Hill–Van Vleck formula for a doublet state in intermediate coupling

1. Premises and conventions

I want the rotational levels of a diatomic molecule in a doublet electronic state, for any ratio of spin–orbit to rotational energy. Angular momenta are in units of ħ. R belongs to the relative motion of the nuclei, L to the orbital motion of the electrons and S to their spin. The total is J = R + L + S. I take three premises.

(P1) There are no external fields, nuclear spins are left out, and the nuclei stay at a fixed distance r. The rotational energy is BR², with B = ħ²/(2μr²) > 0 and μ the reduced mass.

(P2) The electronic state has S = 1/2 and two orbital components, in which L has the projections λ = +Λ and λ = −Λ on the axis, Λ being a positive integer. Reflection in a plane through the axis exchanges the two, so their electronic energies are equal. I restrict the Hamiltonian to this pair and drop all matrix elements to other electronic states.

(P3) The spin-dependent energy is A L·S, with a constant A of either sign.

With Y = A/B, the operator to be diagonalised is

H = BR² + A L·S.   (1)

2. Angular momenta in the rotating frame

I attach to the molecule a right-handed orthonormal triad e_x, e_y, e_z, with e_z along the axis. Indices a, b, c and x, y, z refer to this triad, and i, j, k to the laboratory; repeated indices are summed. Body components are projections: J_a = e_a·J, and likewise for R, L and S.

Two Euler angles fix the axis and a third, χ, turns the triad about it. I let R generate rotations of the whole triad at fixed laboratory coordinates of the electrons. Since χ is not a coordinate of the nuclei, physical states do not depend on it, and R_z = −i∂/∂χ annihilates them. On these states

J_z = L_z + S_z.   (2)

Each e_a is a vector under total rotations, so its laboratory components obey [J_i, e_aj] = iε_ijk e_ak. The projection J_b is a scalar product of two vectors and therefore commutes with every laboratory component J_i. In the commutator of J_a = e_ai J_i with J_b, the whole contribution thus comes from the factor e_ai:

[J_a, J_b] = e_bj [e_ai, J_j] J_i = iε_ijk e_bj e_ak J_i = i(e_b × e_a)·J.

The triad is right-handed, so

[J_a, J_b] = −iε_abc J_c.   (3)

The sign is opposite to that of the laboratory algebra. The laboratory components of L and S commute with the triad, so their body components keep the ordinary sign, for instance [S_a, S_b] = +iε_abc S_c. Moreover L_a and S_a are scalars under J and commute with the triad, so they commute with each J_b. I can therefore treat the body components of J, L and S as three mutually commuting sets.

I define J₊ = J_x + iJ_y and J₋ = J_x − iJ_y, and similarly for L and S. Equation (3) gives

[J_z, J₋] = +J₋,   [J_z, J₊] = −J₊,

J₊J₋ = J² − J_z² − J_z,   J₋J₊ = J² − J_z² + J_z.

Let Ω be the eigenvalue of J_z. The first line shows that J₋ raises Ω and J₊ lowers it. The second line gives the squared norms of the resulting states, and these are non-negative when |Ω| ≤ J. I choose phases that make the matrix elements positive:

J₋|J, Ω⟩ = √[J(J+1) − Ω(Ω+1)] |J, Ω+1⟩.   (4)

For the spin, with Σ the eigenvalue of S_z, the ordinary algebra gives S₊|Σ = −1/2⟩ = |Σ = +1/2⟩.

The states |λ, Σ; J, Ω⟩ form the Hund's case (a) basis, and (2) requires Ω = λ + Σ. H is a scalar, so it conserves J and does not depend on the laboratory projection M, which I suppress.

3. The Hamiltonian within the doublet state

Since R_z vanishes, R² = R_x² + R_y². I insert R_a = J_a − L_a − S_a and expand:

R² = (J_x − S_x)² + (J_y − S_y)² − 2L_x(J_x − S_x) − 2L_y(J_y − S_y) + L_x² + L_y².

The spin–orbit product is L·S = L_zS_z + L_xS_x + L_yS_y.

The operators L_x and L_y change λ by one unit, whereas the two components retained in (P2) differ by 2Λ ≥ 2. All terms linear in L_x or L_y therefore have zero matrix elements within the pair. The operator L_x² + L_y² commutes with L_z, so it is diagonal in λ, and by the reflection symmetry it has the same value in both components. I absorb this constant into the zero of energy.

For the remaining terms I use J_x² + J_y² = J² − J_z², the same relation for S, and 2(J_xS_x + J_yS_y) = J₊S₋ + J₋S₊. The result is

H = B[J² − J_z² + S² − S_z²] − B(J₊S₋ + J₋S₊) + AλS_z.   (5)

The first and last terms are diagonal in the case (a) basis. In the middle term, J₋S₊ raises Ω and Σ together and J₊S₋ lowers them together. This term thus preserves Ω = λ + Σ while it mixes the two orientations of the spin relative to the axis.

4. The matrix and its eigenvalues

H conserves λ. The substitution (λ, Σ, Ω) → (−λ, −Σ, −Ω) leaves the matrix elements of (5) unchanged, so λ = −Λ repeats the spectrum of λ = +Λ. Each level found below occurs twice, in addition to its 2J + 1 values of M. I take λ = +Λ and, for J ≥ Λ + 1/2, the two states

|1⟩: Σ = −1/2, Ω = Λ − 1/2,

|2⟩: Σ = +1/2, Ω = Λ + 1/2.

I abbreviate

q = J + 1/2,   u = q² − Λ²,   d = Λ(Y − 2)/2.

With J(J+1) = q² − 1/4 and S² − S_z² = 3/4 − 1/4 = 1/2, the diagonal elements are

H₁₁ = B[q² − 1/4 − (Λ − 1/2)² + 1/2] − AΛ/2 = B(u + Λ) − AΛ/2 = B(u − d),

H₂₂ = B[q² − 1/4 − (Λ + 1/2)² + 1/2] + AΛ/2 = B(u − Λ) + AΛ/2 = B(u + d).

Equation (4) with Ω = Λ − 1/2 gives the off-diagonal element:

H₂₁ = H₁₂ = −B√[q² − 1/4 − (Λ² − 1/4)] = −B√u.

The secular equation (H₁₁ − E)(H₂₂ − E) − H₁₂² = 0 becomes

(E/B − u)² = d² + u,

with roots E± = B(u ± ρ), where ρ = √(d² + u). Written out,

4ρ² = Λ²(Y − 2)² + 4q² − 4Λ² = 4q² + Y(Y − 4)Λ².

This yields the Hill–Van Vleck formula,

E± = B[(J + 1/2)² − Λ²] ± (B/2)√[4(J + 1/2)² + Y(Y − 4)Λ²].   (6)

Under (P1)–(P3) it holds for every real Y and for J = Λ + 1/2, Λ + 3/2, and so on.

At J = Λ − 1/2 the state |2⟩ does not exist, because its Ω would exceed J. There u = 0, and the single level is

E₀ = H₁₁ = −Bd = BΛ − AΛ/2.   (7)

It coincides with the lower sign of (6) for Y > 2 and with the upper sign for Y < 2.

To find the eigenvectors I define an angle β between 0 and π/2 by

cos 2β = d/ρ,   sin 2β = √u/ρ.

The matrix H/B − u then has the rows −ρ(cos 2β, sin 2β) and −ρ(sin 2β, −cos 2β). Multiplying out confirms that the states belonging to E₋ and E₊ are

|−⟩ = cos β |1⟩ + sin β |2⟩,   |+⟩ = −sin β |1⟩ + cos β |2⟩.

The weight of Ω = Λ − 1/2 in the lower level is therefore

w_a = cos²β = (1 + d/ρ)/2.   (8)

5. The case (a) limit

Suppose u ≪ d². The smaller of the two weights in either eigenstate is (1 − |d|/ρ)/2 = u/[2ρ(ρ + |d|)], which is at most u/(4d²). Each level can then be labelled by its dominant Ω.

I replace ρ by |d| + u/(2|d|). The square of this expression exceeds ρ² by u²/(4d²). Dividing by the sum of the expression and ρ, which is at least 2|d|, I obtain

0 ≤ |d| + u/(2|d|) − ρ ≤ u²/(8|d|³).   (9)

For d > 0 the upper level is mainly |2⟩, and for d < 0 it is mainly |1⟩. Both cases are covered by

E(Ω = Λ ± 1/2) ≈ ±Bd + Bu[1 ± 1/(2d)],   (10)

with an error of at most Bu²/(8|d|³). Since u = J(J+1) + 1/4 − Λ², these are two rotational ladders, whose coefficients of J(J+1) are

B_eff = B[1 ± B/((A − 2B)Λ)].   (11)

Because 1/(Y − 2) = 1/Y + 2/[Y(Y − 2)], this reduces at first order in 1/Y to

B_eff ≈ B[1 ± B/(AΛ)].   (12)

In (10)–(12) the upper sign belongs to Ω = Λ + 1/2, and A carries its own sign. For either sign of d, the ladder of higher energy has the larger B_eff.

6. The case (b) pattern at Y = 0 and Y = 4

Let N = J − S be the angular momentum without spin. Its axial component is λ by (2), so (J_x − S_x)² + (J_y − S_y)² = N² − Λ². For λ = +Λ, equation (5) is then the same as

H = B(N² − Λ²) + AΛ e_z·S.   (13)

At Y = 0 the Hamiltonian commutes with N², which defines Hund's case (b). The square root in (6) equals 2q, so E± = B[q(q ± 1) − Λ²]. Setting N = J + 1/2 for the upper sign and N = J − 1/2 for the lower sign gives in both cases

E = B[N(N+1) − Λ²].   (14)

The single level (7) is BΛ, the value of (14) at N = Λ. Every N ≥ Λ thus carries a degenerate pair J = N ± 1/2.

The replacement Y → 4 − Y reverses d and leaves (6) unchanged, so the energies (14) recur at Y = 4, with N as a label. The single level is now −BΛ, the value of (14) at N = Λ − 1. The label N = Λ is left with J = Λ + 1/2 alone, and the degenerate pairs begin at N = Λ + 1.

To see whether other values of Y give such pairs, I put κ = Y(Y − 4)Λ²/4, so that ρ² = q² + κ. For N ≥ Λ + 1 the splitting of a pair is

Δ_N = E₋(J = N + 1/2) − E₊(J = N − 1/2) = B[2N + 1 − √((N+1)² + κ) − √(N² + κ)].

This decreases strictly with κ and vanishes at κ = 0. Hence Y = 0 and Y = 4 are the only values at which the pairs are degenerate. For any fixed Y, expanding the roots at large N gives NΔ_N → −Bκ, so the pairs close up as the rotation increases.

Equal energies do not imply equal states. The eigenstates of N² are those at Y = 0, whose angle β₀ has cos 2β₀ = −Λ/q and sin 2β₀ = √u/q. At general Y the weight of N = J − 1/2 in the lower level is

w_b = cos²(β − β₀) = [1 + (u − Λd)/(ρq)]/2.   (15)

At Y = 4, where d = Λ and ρ = q, this is 1 − Λ²/q², which is less than one. The spectrum there has the case (b) pattern although the states with J ≥ Λ + 1/2 are mixtures of two values of N. For any fixed Y, w_b tends to 1 as J grows.

7. A second route through tensor operators

I can also evaluate (13) without the body-frame ladder operators, by coupling N and S to J in the laboratory. The first term is then diagonal and given by (14). The second contains a scalar product of two rank-1 tensors acting on different factors. The Wigner–Eckart theorem and the recoupling formula for such a product give, in Edmonds' convention,

⟨N′|e_z·S|N⟩ = (−1)^(N + 1/2 + J) 6j(J, 1/2, N′; 1, N, 1/2) √(3/2) ⟨N′‖e_z‖N⟩,

⟨N′‖e_z‖N⟩ = (−1)^(N′ − Λ) √[(2N + 1)(2N′ + 1)] 3j(N′, 1, N; −Λ, 0, Λ).   (16)

Here 3j and 6j are the Wigner symbols, with their rows separated by a semicolon, and √(3/2) is the reduced matrix element of a spin 1/2. With N and N′ taking the values J ± 1/2, equations (13) and (16) give a 2 × 2 matrix of the same operator in another basis. Its eigenvalues must equal (6).

8. Numerical illustration: a model of SiH X ²Π

For a ²Π state Λ = 1. I take masses of 28 amu and 1 amu, an assumed bond length r = 0.15 nm and an assumed spin–orbit constant A = 140 cm⁻¹. Energies are quoted after division by hc. All the numbers below belong to this model and are not measured properties of SiH.

The reduced mass is 0.9655 amu, which gives B = 7.760 cm⁻¹, Y = 18.04 and d = 8.021. Since Y > 2, the single level J = 1/2 belongs to the lower branch, and (7) puts it at -62.24 cm⁻¹. Equations (6), (8) and (15) give:

J = 3/2:  E₋ = -40.40 cm⁻¹,  E₊ = 86.95 cm⁻¹,  w_a = 0.989,  w_b = 0.347

J = 5/2:  E₋ = -3.92 cm⁻¹,  E₊ = 128.08 cm⁻¹,  w_a = 0.972,  w_b = 0.500

J = 15/2:  E₋ = 401.31 cm⁻¹,  E₊ = 576.43 cm⁻¹,  w_a = 0.855,  w_b = 0.805

J = 25/2:  E₋ = 1185.38 cm⁻¹,  E₊ = 1421.94 cm⁻¹,  w_a = 0.763,  w_b = 0.904

At J = 5/2, diagonalising the matrix built from (13) and (16) for N = 2 and 3 gives -3.92 and 128.08 cm⁻¹, in agreement with the second row.

The effective constants (11) are 7.276 cm⁻¹ for Ω = 1/2 and 8.244 cm⁻¹ for Ω = 3/2. The first-order form (12) gives 7.330 and 8.190 cm⁻¹. At J = 5/2 the case (a) expression (10) lies 0.113 cm⁻¹ below E₋, within the bound of 0.120 cm⁻¹ that follows from (9).

The expansion parameter u/d² reaches 1 at J = √(d² + 1) − 1/2 = 7.6, with J treated as continuous. At J = 25/2, beyond this point, (10) lies 25.2 cm⁻¹ below E₋. The weights show the same change: w_a exceeds w_b at J = 3/2 and w_b exceeds w_a at J = 25/2. With A and B fixed, increasing rotation carries the lower branch of the model from states of nearly definite Ω towards states of definite N.

The case (a) weight w_a of the lower level is compared with its case (b) weight w_b in the figure, which plots (8) and (15) against a continuous J for Λ = 1 and Y = 18.04. From J = 3/2 onwards, w_a falls from 0.989 while w_b rises from 0.347 towards 1. The curves cross near J = 8.5, a little beyond the marked value J = 7.6 at which u = d², and in this region neither Ω nor N is sharply defined.

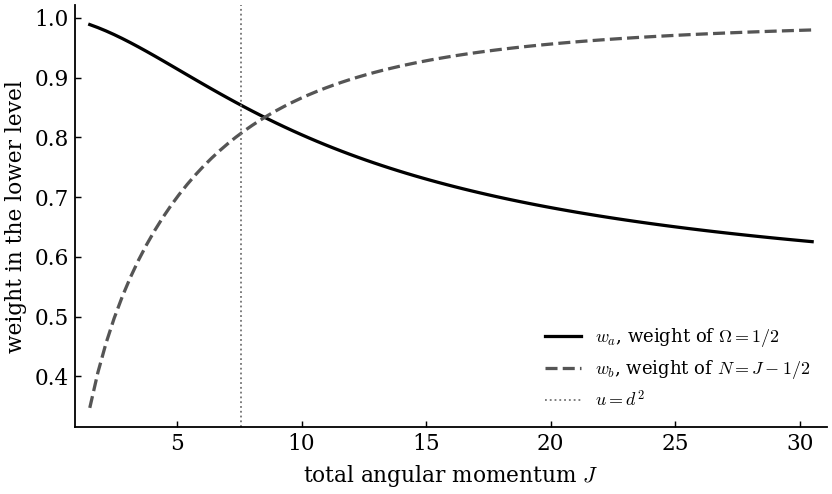

